\section*{Permeation through a coated wall: the series law from four planes}

\subsection*{1. Wall, conventions, premises}

A hydrogen line has a steel wall (index $s$, thickness $L_s$) with an aluminium oxide film (index $c$, thickness $L_c$) on its inner face. Side 1 is the gas in the line, side 2 the gas outside. Both layers are treated as model solids with assumed transport parameters.

Premises:
\begin{itemize}
\item The state is steady, the temperature uniform, and each layer planar and laterally uniform.
\item Hydrogen dissolves as atoms, dilute, with constant diffusivity $D_i$ in layer $i$.
\item The gas is ideal, and both outer faces are in equilibrium with their gas.
\end{itemize}

Conventions: $J$ counts hydrogen \emph{atoms} per area and time, positive from side 1 to side 2. The flux of H$_2$ molecules is $J/2$. With a reference pressure $p^\circ$, define the root pressure
\begin{equation}
x=\sqrt{p/p^\circ}.
\end{equation}
Sieverts' law for layer $i$ then reads
\begin{equation}\label{sieverts}
c_i=K_i\,x ,
\end{equation}
where $K_i$ is the atom concentration in equilibrium with gas at $p^\circ$. Permeability and layer resistance are
\begin{equation}\label{defs}
P_i=D_iK_i,\qquad Z_i=\frac{L_i}{P_i}.
\end{equation}
In the convention that keeps $\sqrt p$ explicit, the permeability is $\Pi_i=P_i/\sqrt{p^\circ}$. Ratios of permeabilities are the same in both conventions.

\subsection*{2. The model: four planes, two unknowns}

Give each layer two planes, an entry and an exit, joined by one hop of length $L_i$:
\begin{center}
gas 1 $\;|\;$ plane 0 --- plane $A$ $\;|\;$ plane $B$ --- plane 3 $\;|\;$ gas 2
\end{center}
Planes 0 and $A$ belong to the film, planes $B$ and 3 to the steel. The gases fix the outer concentrations,
\begin{equation}
c_0=K_cx_1,\qquad c_3=K_sx_2 .
\end{equation}
The unknowns are the concentrations $a$ on plane $A$ and $b$ on plane $B$.

\textbf{Hops inside a layer.} A plane stands for a slab of thickness $L_i$, so it holds $c\,L_i$ atoms per area. An atom hops to the neighbouring plane with frequency $w_i$. On a line with hops of length $L_i$ at frequency $w_i$ in each direction, the mean square displacement is $2w_iL_i^2t=2D_it$, hence $w_i=D_i/L_i^2$. The net flux between two planes is $w_iL_i$ times their concentration difference. The transfer velocity is therefore
\begin{equation}
v_i=w_iL_i=\frac{D_i}{L_i}.
\end{equation}

\textbf{Hops across the interface.} Atoms leave $A$ for $B$ with flux $q_ca$ and return with flux $q_sb$. In equilibrium $a=K_cx$ and $b=K_sx$ with the same $x$, and the two fluxes cancel. Detailed balance thus demands
\begin{equation}\label{db}
q_cK_c=q_sK_s\equiv G .
\end{equation}
$G$ is the exchange flux at $x=1$. An \emph{equilibrated interface} is the limit $G\to\infty$ with everything else fixed.

\subsection*{3. Closed solution}

In the steady state no plane gains atoms:
\begin{equation}\label{balance}
v_c(c_0-a)=q_ca-q_sb=v_s(b-c_3)=J .
\end{equation}
As a linear system,
\begin{equation}
\begin{pmatrix} v_c+q_c & -q_s\\ -q_c & v_s+q_s\end{pmatrix}
\begin{pmatrix}a\\ b\end{pmatrix}
=\begin{pmatrix}v_cc_0\\ v_sc_3\end{pmatrix}.
\end{equation}
The determinant is
\begin{equation}
\Delta=v_cv_s+v_cq_s+v_sq_c>0 ,
\end{equation}
so the solution is unique:
\begin{equation}
a=\frac{v_c(v_s+q_s)c_0+q_sv_sc_3}{\Delta},\qquad
b=\frac{q_cv_cc_0+v_s(v_c+q_c)c_3}{\Delta}.
\end{equation}
In $q_ca-q_sb$ the terms with $q_cq_s$ cancel, which leaves
\begin{equation}
J=\frac{v_cv_s\,(q_cc_0-q_sc_3)}{\Delta}.
\end{equation}
By \eqref{db}, $q_cc_0-q_sc_3=G(x_1-x_2)$. Dividing numerator and denominator by $v_cv_sG$, and using $v_iK_i=P_i/L_i$, gives
\begin{equation}\label{finiteG}
J_G=\frac{x_1-x_2}{Z_c+1/G+Z_s}.
\end{equation}
The interface is a third resistor, $1/G$.

\textbf{Equilibrated interface.} For $G\to\infty$,
\begin{equation}\label{series}
J=\frac{x_1-x_2}{Z_c+Z_s}
=\frac{\sqrt{p_1}-\sqrt{p_2}}{L_c/\Pi_c+L_s/\Pi_s}.
\end{equation}

\textbf{Reduction factor.} Compare with bare steel of the same thickness $L_s$ between the same pressures, also with equilibrated faces: $J_b=(x_1-x_2)/Z_s$. For $x_1\neq x_2$,
\begin{equation}\label{M}
M=\frac{J_b}{J}=1+\frac{Z_c}{Z_s}=1+\frac{L_c\,P_s}{L_s\,P_c}.
\end{equation}
The pressures have cancelled. The flux is \emph{divided} by $M$.

\subsection*{4. Numbers}

Given: temperature 700 K, $p_1=$ 400 kPa, $p_2=$ 1 kPa, $p^\circ=$ 100 kPa, film thickness 1 $\mu$m, steel thickness 2 mm.

Assumed for the model film at this temperature: $D_c=$ 0.2 $\mu$m$^2$/s and $K_c=$ 0.0002 nm$^{-3}$. Assumed for the model steel: $D_s=$ 2000 $\mu$m$^2$/s and $K_s=$ 0.001 nm$^{-3}$. For the case of a slow interface, an exchange flux $G=$ 0.2 nm$^{-2}$\,s$^{-1}$ is assumed. All results below belong to this model.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Unit\\ \hline
$x_1$ & 2 & 1\\
$x_2$ & 0.100 & 1\\
$Z_c$ & 25 & nm$^2$\,s\\
$Z_s$ & 1 & nm$^2$\,s\\
$J_b$, bare steel & 1.90 & nm$^{-2}$\,s$^{-1}$\\
$J$, film, equilibrated interface & 0.0731 & nm$^{-2}$\,s$^{-1}$\\
$M=J_b/J$ & 26 & 1\\
$J_G$, film, slow interface & 0.0613 & nm$^{-2}$\,s$^{-1}$\\
$J_b/J_G$ & 31 & 1
\end{tabular}
\end{center}

The film holds 96.2\,\% of the total resistance in the equilibrated case. The slow interface adds $1/(GZ_s)=$ 5 to the reduction factor. If this wall were analysed with \eqref{M}, the interface resistance would be booked as film resistance, and the inferred $P_c$ would be too low by the factor $1+1/(GZ_c)=$ 1.20.

An equilibrated and a slow interface are compared in the figure through the steady flux as a function of film thickness, for $L_s=$ 2 mm, $p_1=$ 400 kPa, $p_2=$ 1 kPa and, for the slow interface, $G=$ 0.2 nm$^{-2}$\,s$^{-1}$. As the film gets thinner, the flux with an equilibrated interface approaches that of bare steel, whereas the slow interface keeps it lower by a factor that tends to $1+1/(GZ_s)=$ 6. For thick films the two curves draw together, because the film resistance outweighs $1/G$.

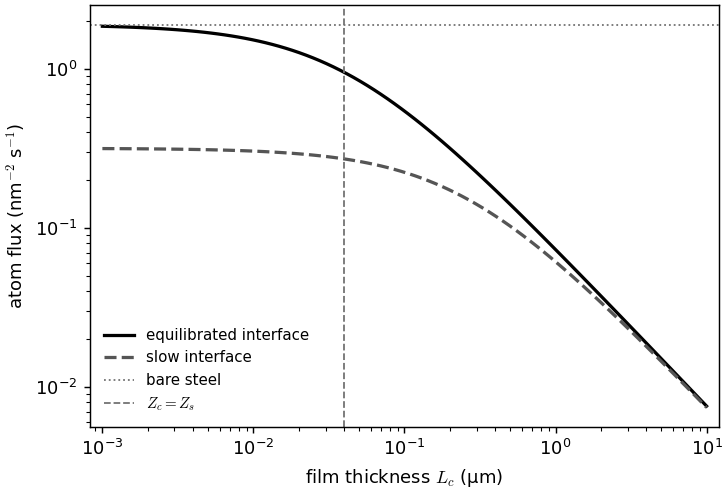

\subsection*{5. Comparison with the general statement}

Take $n$ continuous layers. In layer $i$, Fick's law with \eqref{sieverts} gives
\begin{equation}
J=-D_i\frac{dc_i}{dz}=-P_i\frac{dx}{dz}.
\end{equation}
In the steady state $J$ does not depend on $z$, so $x$ falls linearly by $JL_i/P_i$ across layer $i$. Equilibrated interfaces make $x$ continuous, and the falls add up to $x_1-x_2$:
\begin{equation}\label{general}
J=\frac{x_1-x_2}{\sum_{i=1}^{n}L_i/P_i}.
\end{equation}
For $n=2$ this is \eqref{series}, for every choice of thicknesses, permeabilities and pressures. The four-plane model has no discretisation error in the steady flux.

\textbf{Why one hop per layer suffices.} Split layer $i$ into $N_i$ hops of length $L_i/N_i$ at fixed $D_i$. Each link has transfer velocity $D_iN_i/L_i$ and resistance $Z_i/N_i$. The $N_i$ links in series add up to $Z_i$ again.

\textbf{Explicit check.} Take two hops in the film and three in the steel, with an equilibrated interface. The unknown root pressures are $y_1$ in the film, $y_2$ at the interface, and $y_3,y_4$ in the steel. With $g=2/Z_c$ and $k=3/Z_s$ the balances are
\begin{equation}
\begin{pmatrix}2g&-g&0&0\\-g&g+k&-k&0\\0&-k&2k&-k\\0&0&-k&2k\end{pmatrix}
\begin{pmatrix}y_1\\y_2\\y_3\\y_4\end{pmatrix}
=\begin{pmatrix}gx_1\\0\\0\\kx_2\end{pmatrix}.
\end{equation}
The flux $g(x_1-y_1)$ equals $(x_1-x_2)/(Z_c+Z_s)$, as with four planes.

\subsection*{6. What happens at the interface}

Let $x_I$ be the common root pressure of planes $A$ and $B$ in the equilibrated limit. Equating the fluxes $(x_1-x_I)/Z_c$ and $(x_I-x_2)/Z_s$ gives
\begin{equation}\label{xI}
x_I=\frac{Z_sx_1+Z_cx_2}{Z_c+Z_s}.
\end{equation}
Here $x_I=$ 0.173. A gas in equilibrium with the interface would have the pressure $p_I=p^\circ x_I^2=$ 3.00 kPa.

\textbf{Concentration jumps, root pressure does not.} From \eqref{sieverts}, $b/a=K_s/K_c=$ 5. Hydrogen passes from the lower concentration in the film to the higher one in the steel. The flux follows the fall of $x$. A calculation that sets $a=b$ replaces equilibrium by a different condition and violates \eqref{db} when $K_c\neq K_s$.

\textbf{Pressure drops do not define constant resistances.} For the film,
\begin{equation}
J=\frac{x_1-x_I}{Z_c}=\frac{p_1-p_I}{p^\circ(x_1+x_I)Z_c}.
\end{equation}
The quotient $(p_1-p_I)/J$ contains $x_1+x_I$ and so changes with the pressures. The quotient $(x_1-x_I)/J=Z_c$ does not.

\subsection*{7. Film inside or outside}

Exchanging the layers leaves $Z_c+Z_s$ and therefore $J$ unchanged. The hydrogen content of the steel does change. With the film on the outer face, the interface sits at
\begin{equation}
x_O=\frac{Z_cx_1+Z_sx_2}{Z_c+Z_s},
\end{equation}
here 1.93. The profile in the steel is linear, so its content per area is $L_sK_s$ times the mean of the two end values of $x$:
\begin{equation}
\frac{\text{content, film outside}}{\text{content, film inside}}
=\frac{x_1+x_O}{x_I+x_2}.
\end{equation}
In the model this ratio is 14.4. Both positions give the same steady flux, and the inner film gives the lower hydrogen content in the steel.

\subsection*{8. Temperature}

Let diffusivity and solubility follow Arrhenius laws with constant energies. Their product does too:
\begin{equation}
P_i(T)=P_i(T_0)\exp\!\left[-\frac{E_i}{R}\left(\frac1T-\frac1{T_0}\right)\right],
\end{equation}
where $E_i$ is the sum of migration and solution energies per mole of atoms, and $R$ is the gas constant. Keep pressures and thicknesses fixed. Differentiating \eqref{series} gives the apparent energy of the flux,
\begin{equation}
E^*=-R\,\frac{d\ln J}{d(1/T)}=\frac{Z_cE_c+Z_sE_s}{Z_c+Z_s}.
\end{equation}
It is the mean of the layer energies, weighted by resistance. The reduction factor obeys
\begin{equation}
M(T)-1=\bigl[M(T_0)-1\bigr]\exp\!\left[\frac{E_c-E_s}{R}\left(\frac1T-\frac1{T_0}\right)\right].
\end{equation}
With assumed energies $E_c=$ 80 kJ/mol and $E_s=$ 50 kJ/mol, and $T_0=$ 700 K, the model gives $E^*(T_0)=$ 78.8 kJ/mol. Cooling to 600 K raises $M$ from 26 to 60.0. A reduction factor therefore needs its temperature stated whenever $E_c\neq E_s$.

\subsection*{9. From the plane to the tube}

Let the film occupy $r_0<r<r_1$ and the steel $r_1<r<r_2$. In the steady state the atom flow per length of tube, $2\pi rJ(r)$, is independent of $r$. Integrating $J=-P_i\,dx/dr$ replaces each $L_i/P_i$ by a logarithm. For the same steel tube with and without film, and with an equilibrated interface,
\begin{equation}\label{tube}
M_{\rm tube}=1+\frac{P_s\ln(r_1/r_0)}{P_c\ln(r_2/r_1)}.
\end{equation}
Put $r_0=r_1-L_c$ and $r_2=r_1+L_s$. For $r_1\to\infty$ the ratio of logarithms tends to $L_c/L_s$, and \eqref{M} returns. At finite $r_1$, the inequalities $-\ln(1-\epsilon)>\epsilon$ for $0<\epsilon<1$ and $\ln(1+\epsilon)<\epsilon$ for $\epsilon>0$ give $M_{\rm tube}>M$ for a film on the inner face. For $r_1=$ 5 mm the model gives $M_{\rm tube}=$ 30.7, against 26 for the plane.

\subsection*{10. Problems}

All problems use the planar wall and the model values above.

\textbf{Problem 1.} Which film thickness gives $M=$ 100 with equilibrated interfaces?

\emph{Solution.} Solve \eqref{M} for the thickness:
\begin{equation}
L_c=(M-1)\,\frac{L_sP_c}{P_s}.
\end{equation}
The result is 3.96 $\mu$m.

\textbf{Problem 2.} The steel carries the film of Section 4 on both faces, with equilibrated interfaces. Find the reduction factor.

\emph{Solution.} Equation \eqref{general} with $n=3$ has the total resistance $2Z_c+Z_s$, so $M=1+2Z_c/Z_s=$ 51. The second film adds $Z_c/Z_s$ to the factor. It does not multiply the factor by $M$ once more, which would give 676.

\textbf{Problem 3.} Reduction factors $M_1$ and $M_2$ are known for film thicknesses $L_c$ and $2L_c$, with the same $P_c$ and the same finite $G$. Separate film and interface.

\emph{Solution.} From \eqref{finiteG},
\begin{equation}
M_1=1+\frac{Z_c}{Z_s}+\frac1{GZ_s},\qquad
M_2=1+\frac{2Z_c}{Z_s}+\frac1{GZ_s}.
\end{equation}
Hence
\begin{equation}
\frac{Z_c}{Z_s}=M_2-M_1,\qquad \frac{1}{GZ_s}=2M_1-M_2-1 .
\end{equation}
With the assumed $G$, $M_1=$ 31 and $M_2=$ 56. The differences return $Z_c/Z_s=$ 25 and $1/(GZ_s)=$ 5. An equilibrated interface would give $2M_1-M_2-1=0$, which makes this combination a test of the premise behind \eqref{series}.

\subsection*{11. Summary}

\begin{itemize}
\item Root pressure drives the flux, and the resistances $L_i/P_i$ add.
\item Four planes with one hop per layer give the steady flux of the continuous wall exactly.
\item An equilibrated interface keeps $x$ continuous and contributes no resistance. A finite exchange flux contributes $1/G$.
\item A film with an equilibrated interface divides the flux through the planar wall by $1+L_cP_s/(L_sP_c)$, at any pair of unequal pressures for which the premises of Section 1 hold.
\end{itemize}